## The Hertz–Knudsen ceiling on the etch rate

A film is etched by turning its surface into a compound that leaves as vapour. Let the product molecule have mass $m$ and carry $q$ metal atoms, and let $\Omega$ be the volume of the original solid per metal atom. At temperature $T$, with product partial pressure $p\le p_{\rm eq}$ above a plane surface, the thickness removed per unit time obeys

$$
R\;\le\; q\,\Omega\,\alpha\,\frac{p_{\rm eq}-p}{\sqrt{2\pi m k T}}\;\le\; R_{\max}=\frac{q\,\Omega\,p_{\rm eq}}{\sqrt{2\pi m k T}} .
\tag{1}
$$

The model system is a copper film covered by solid CuCl at 600 K, which loses Cu$_3$Cl$_3$ vapour:

$$
3\,\mathrm{CuCl(s)}\;\rightleftharpoons\;\mathrm{Cu_3Cl_3(g)},\qquad q=3 .
$$

### Conventions

- $p_{\rm eq}$ is the product pressure at which the vapour is in equilibrium with the modified layer at $T$. For the reaction above this means $\mu_{\rm g}(T,p_{\rm eq})=3\mu_{\rm CuCl}$.
- $\alpha$ is the fraction of product molecules that enter the modified layer when they strike it from a vapour at temperature $T$. The rest are reflected. Hence $0\le\alpha\le1$.
- $J$ is the net number of product molecules leaving per unit area and time, positive away from the solid.
- The removed thickness is measured in original solid: it is $\Omega$ times the number of metal atoms removed per unit area.

Each departing molecule takes away $q$ metal atoms, so

$$
R=q\,\Omega\,J .
\tag{2}
$$

This equals the recession speed of the copper film when the metal content of the chloride layer is steady. To see this, let $d$ be the film thickness and $N$ the number of metal atoms per unit area in the layer. Metal conservation gives

$$
\frac{d}{dt}\left(\frac{d}{\Omega}+N\right)=-qJ ,
$$

and with $N$ constant the film thins at the rate $q\Omega J$. Over a cycle of modification and removal that returns $N$ to its initial value, the time integral of this balance gives the same equality for the total thickness. The volume that enters is therefore that of copper per copper atom, whatever the volume of the chloride.

Both derivations below find $J$ for a fully covered surface. The step from this value to the inequality is made afterwards.

### First derivation: molecular impacts and balance at equilibrium

Let the vapour be ideal, with number density $n=p/kT$ and the Maxwell velocity distribution

$$
f(\mathbf v)=n\left(\frac{m}{2\pi kT}\right)^{3/2}\exp\left(-\frac{m v^2}{2kT}\right).
$$

Let $v_z$ be the velocity component towards the surface. In a time $dt$, molecules with velocity $\mathbf v$ strike unit area if they lie within a height $v_z\,dt$. The impact flux is therefore

$$
\Phi(p)=\int_{v_z>0} v_z f(\mathbf v)\,d^3v .
$$

The integrals over the two velocity components parallel to the surface each give one. What remains is

$$
\Phi(p)=n\sqrt{\frac{m}{2\pi kT}}\int_0^\infty v_z\,e^{-mv_z^2/2kT}\,dv_z
=n\sqrt{\frac{m}{2\pi kT}}\;\frac{kT}{m}
=n\sqrt{\frac{kT}{2\pi m}} .
$$

With $n=p/kT$ this becomes

$$
\Phi(p)=\frac{p}{\sqrt{2\pi m kT}} .
\tag{3}
$$

The flux that enters the modified layer is $\alpha\Phi(p)$. Let $J_{\rm em}$ be the flux that the layer emits. Reflected molecules belong to neither flux, since they arrive and leave without changing the metal content.

At $p=p_{\rm eq}$ the layer and the vapour are in equilibrium and the net transfer vanishes:

$$
J_{\rm em}=\alpha\,\Phi(p_{\rm eq}) .
$$

Now lower the pressure to $p$ while the layer keeps its temperature and composition. Take the emission to depend on the state of the layer and not on the vapour in front of it. Then $J_{\rm em}$ keeps its equilibrium value, and

$$
J=J_{\rm em}-\alpha\,\Phi(p)=\alpha\,\frac{p_{\rm eq}-p}{\sqrt{2\pi m kT}} .
\tag{4}
$$

Equation (2) turns this into the etch rate of the fully covered surface,

$$
R=q\,\Omega\,\alpha\,\frac{p_{\rm eq}-p}{\sqrt{2\pi m kT}} .
\tag{5}
$$

### Second derivation: counting quantum channels

This route computes emission and uptake together from the chemical potentials on the two sides. It does not use a balance of fluxes at equilibrium.

**Current in one channel.** Far from the surface, a vapour molecule has a wave vector $\mathbf k_\parallel$ parallel to the surface and an internal state $i$ of energy $\varepsilon_i$. Each pair $(\mathbf k_\parallel,i)$ is a channel for one-dimensional motion along the normal. Measure energies from a molecule at rest in the vapour in its internal ground state. The energy in a channel is

$$
E=\frac{\hbar^2k_z^2}{2m}+\frac{\hbar^2k_\parallel^2}{2m}+\varepsilon_i .
$$

There are $dk_z/2\pi$ states per unit length, and they move at speed $\hbar^{-1}\,dE/dk_z$. If their mean occupation is $f(E)$, the current in the interval $dE$ is

$$
f(E)\,\frac{1}{\hbar}\frac{dE}{dk_z}\,\frac{dk_z}{2\pi}=f(E)\,\frac{dE}{h} .
$$

The speed has cancelled. The same expression holds for channels on the solid side.

**Transmission through the surface.** Let product molecules on the solid side be dilute carriers in equilibrium with the modified layer, with chemical potential $\mu_{\rm s}$. Those on the vapour side have chemical potential $\mu_{\rm g}$. Both sides are at $T$, and both populations are dilute, so

$$
f_{\rm s}=e^{(\mu_{\rm s}-E)/kT},\qquad f_{\rm g}=e^{(\mu_{\rm g}-E)/kT}.
$$

Let the passage between the two sides conserve the energy of the molecule and be described by a unitary scattering matrix $S$. Write $a,a'$ for vapour channels and $b$ for solid channels, and let $M(E)$ be the number of open vapour channels. The squared moduli in each column and in each row of $S$ sum to one. Summed over the vapour channels, these two statements read

$$
\sum_{a,a'}|S_{a'a}|^2+\sum_{a,b}|S_{ba}|^2=M(E)=\sum_{a,a'}|S_{aa'}|^2+\sum_{a,b}|S_{ab}|^2 .
$$

The first sums on the two sides are equal, because they differ by a renaming of indices. Hence the total transmission is the same in both directions:

$$
\mathcal T(E)=\sum_{a,b}|S_{ab}|^2=\sum_{a,b}|S_{ba}|^2\le M(E) .
$$

For surface area $A$, the net outward flux is

$$
J=\frac{1}{Ah}\int_0^\infty \mathcal T(E)\,(f_{\rm s}-f_{\rm g})\,dE
=\frac{e^{\mu_{\rm s}/kT}-e^{\mu_{\rm g}/kT}}{Ah}\int_0^\infty\mathcal T(E)\,e^{-E/kT}\,dE .
$$

The fraction of the incident thermal current that enters the solid is

$$
\alpha=\frac{\int_0^\infty\mathcal T(E)\,e^{-E/kT}\,dE}{\int_0^\infty M(E)\,e^{-E/kT}\,dE},
$$

in agreement with the definition of $\alpha$ given above.

**Number of channels.** A channel is open when $E$ exceeds $\hbar^2k_\parallel^2/2m+\varepsilon_i$. Its contribution to the denominator is

$$
\int_{\hbar^2k_\parallel^2/2m+\varepsilon_i}^{\infty}e^{-E/kT}\,dE
=kT\,e^{-\hbar^2k_\parallel^2/2mkT}\,e^{-\varepsilon_i/kT}.
$$

Define $\lambda=h/\sqrt{2\pi mkT}$ and the internal partition function $z=\sum_i e^{-\varepsilon_i/kT}$. For a large area the sum over $\mathbf k_\parallel$ becomes an integral:

$$
\frac{A}{(2\pi)^2}\int e^{-\hbar^2k_\parallel^2/2mkT}\,d^2k_\parallel
=\frac{A\,mkT}{2\pi\hbar^2}=\frac{A}{\lambda^2}.
$$

Therefore

$$
\int_0^\infty M(E)\,e^{-E/kT}\,dE=\frac{A\,kT\,z}{\lambda^2},
\qquad
J=\alpha\,\frac{kT\,z}{h\lambda^2}\left(e^{\mu_{\rm s}/kT}-e^{\mu_{\rm g}/kT}\right).
\tag{6}
$$

**From chemical potentials to pressures.** The density of the ideal vapour is the sum of the occupations of its states per unit volume:

$$
\frac{p}{kT}=z\,e^{\mu_{\rm g}/kT}\int\frac{d^3k}{(2\pi)^3}\,e^{-\hbar^2k^2/2mkT}
=\frac{z}{\lambda^3}\,e^{\mu_{\rm g}/kT}.
$$

By definition, $p_{\rm eq}$ is the pressure at which $\mu_{\rm g}=\mu_{\rm s}$. Thus

$$
e^{\mu_{\rm g}/kT}=\frac{p\,\lambda^3}{kT\,z},\qquad
e^{\mu_{\rm s}/kT}=\frac{p_{\rm eq}\,\lambda^3}{kT\,z}.
$$

Insertion into (6) cancels $kT$ and $z$:

$$
J=\alpha\,\frac{\lambda}{h}\,(p_{\rm eq}-p)=\alpha\,\frac{p_{\rm eq}-p}{\sqrt{2\pi mkT}} .
$$

Planck's constant has dropped out. Multiplication by $q\Omega$, according to (2), gives (5) again.

### From the covered surface to the ceiling

Suppose that a fraction $\theta$ of the surface carries the modified layer. The remainder emits no product, but may take up a fraction $\alpha_{\rm b}\ge0$ of the molecules that strike it. Then

$$
J=\theta\,\alpha\,\frac{p_{\rm eq}-p}{\sqrt{2\pi mkT}}-(1-\theta)\,\alpha_{\rm b}\,\frac{p}{\sqrt{2\pi mkT}} .
$$

For $p\le p_{\rm eq}$ the first term is at most its value at $\theta=1$, and the second term cannot raise $J$. This proves the first inequality in (1). The second follows from $\alpha\le1$ and $p\ge0$. A shortage of chlorine that leaves part of the copper bare thus lowers the rate below the ceiling.

The ceiling belongs to one product. If several products $j$ leave together, the metal balance gives $R=\Omega\sum_j q_jJ_j$, and their ceilings add.

### What each route assumes

Both routes take a plane surface at uniform temperature $T$, an ideal vapour at the same temperature, and a modified layer whose temperature and composition are maintained during removal. Both use the metal balance (2). They differ in the following premises.

| Step | First derivation | Second derivation |
|---|---|---|
| Motion in the vapour | Classical, with Maxwell velocities | Quantum states with Boltzmann occupation |
| Emission from the solid | Fixed by zero net transfer at $p_{\rm eq}$, then kept at lower $p$ | Calculated from $\mu_{\rm s}$ |
| Passage through the surface | Any mechanism, summarised by $\alpha$ | Energy-conserving, with a unitary scattering matrix |
| Product on the solid side | No description needed | Dilute carriers in equilibrium with the layer |
| Role of $p_{\rm eq}$ | Pressure at which two fluxes cancel | Pressure at which two chemical potentials agree |

The first route therefore admits energy exchange with the lattice during the passage itself. The second places that exchange behind the scattering region. In return, it derives the equality of transmission in the two directions instead of inferring emission from an equilibrium balance.

### Numbers for the model film

Take atomic masses of 63.546 amu for Cu and 35.45 amu for Cl, which give $m$ = 296.99 amu. The volume per copper atom is assumed to be 0.012 nm³, and the equilibrium pressure of Cu$_3$Cl$_3$ at 600 K is assumed to be 0.05 Pa. The rates below are results of this model.

With $\alpha=1$ and $p=0$, the flux is 3.12 × 10¹⁶ molecules per cm² and second. The ceiling is

$R_{\max}$ = 11.2 nm/s.

For an assumed $\alpha$ of 0.5, the rate into vacuum is 5.62 nm/s.

The pressure $p$ is itself set by the removal of vapour. Let a fully covered area $A$ face a well-mixed vapour at $T$, pumped at volume rate $S_{\rm p}$, with no uptake by the chamber walls. In the steady state, production equals pumping:

$$
A\,\alpha\,\frac{p_{\rm eq}-p}{\sqrt{2\pi mkT}}=\frac{p\,S_{\rm p}}{kT}.
$$

With $c=\alpha\sqrt{kT/2\pi m}$, the solution is $p=p_{\rm eq}\,Ac/(Ac+S_{\rm p})$. Insertion into (5) gives

$$
\frac1R=\frac{kT}{q\,\Omega\,p_{\rm eq}}\left(\frac1c+\frac{A}{S_{\rm p}}\right).
\tag{7}
$$

Both terms are positive, so the rate lies below the vacuum rate and also below a pumping ceiling $q\Omega p_{\rm eq}S_{\rm p}/(AkT)$, from which $\alpha$ is absent.

For an assumed area of 100 cm² and an assumed pumping rate of 0.05 m³/s, the product pressure is 0.0419 Pa. The pumping ceiling is 1.09 nm/s, which is lower than the vacuum rate, and the etch rate from (7) is 0.910 nm/s.

The etch rate $R$ from (7) is plotted against the pumping rate $S_{\rm p}$, with $T$ = 600 K, $p_{\rm eq}$ = 0.05 Pa, $\alpha$ = 0.5 and $A$ = 100 cm² held fixed. It follows the pumping ceiling when pumping is slow and approaches the vacuum rate when pumping is fast. The two limits cross at $S_{\rm p}=Ac$ = 0.259 m³/s, where the etch rate is half the vacuum rate.

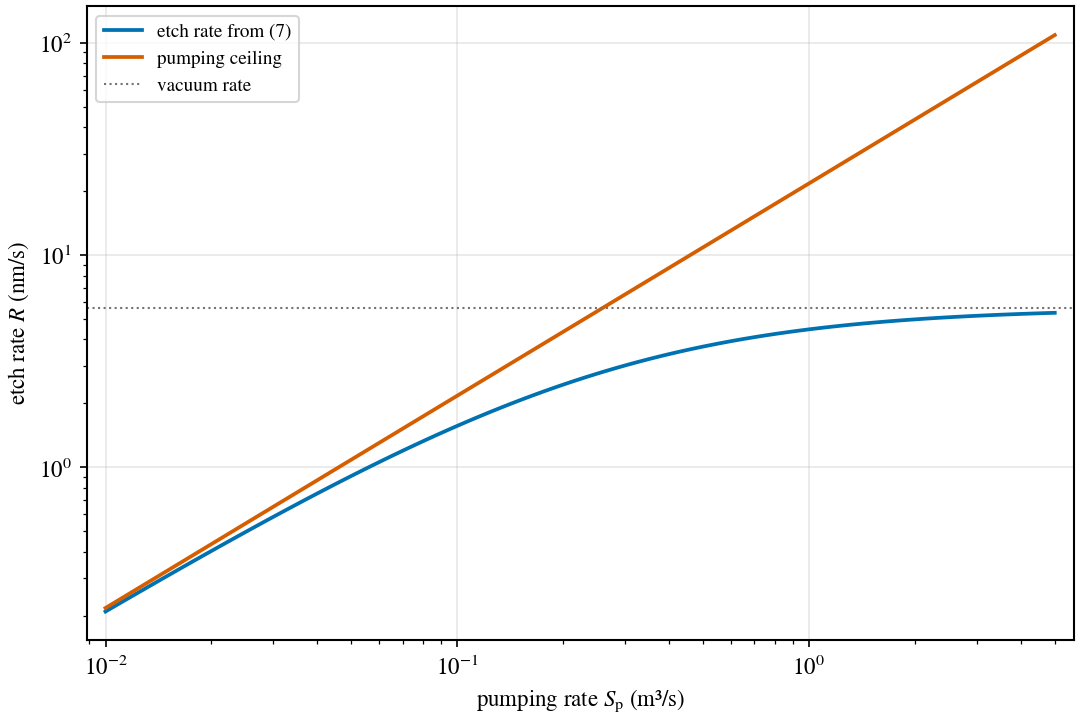

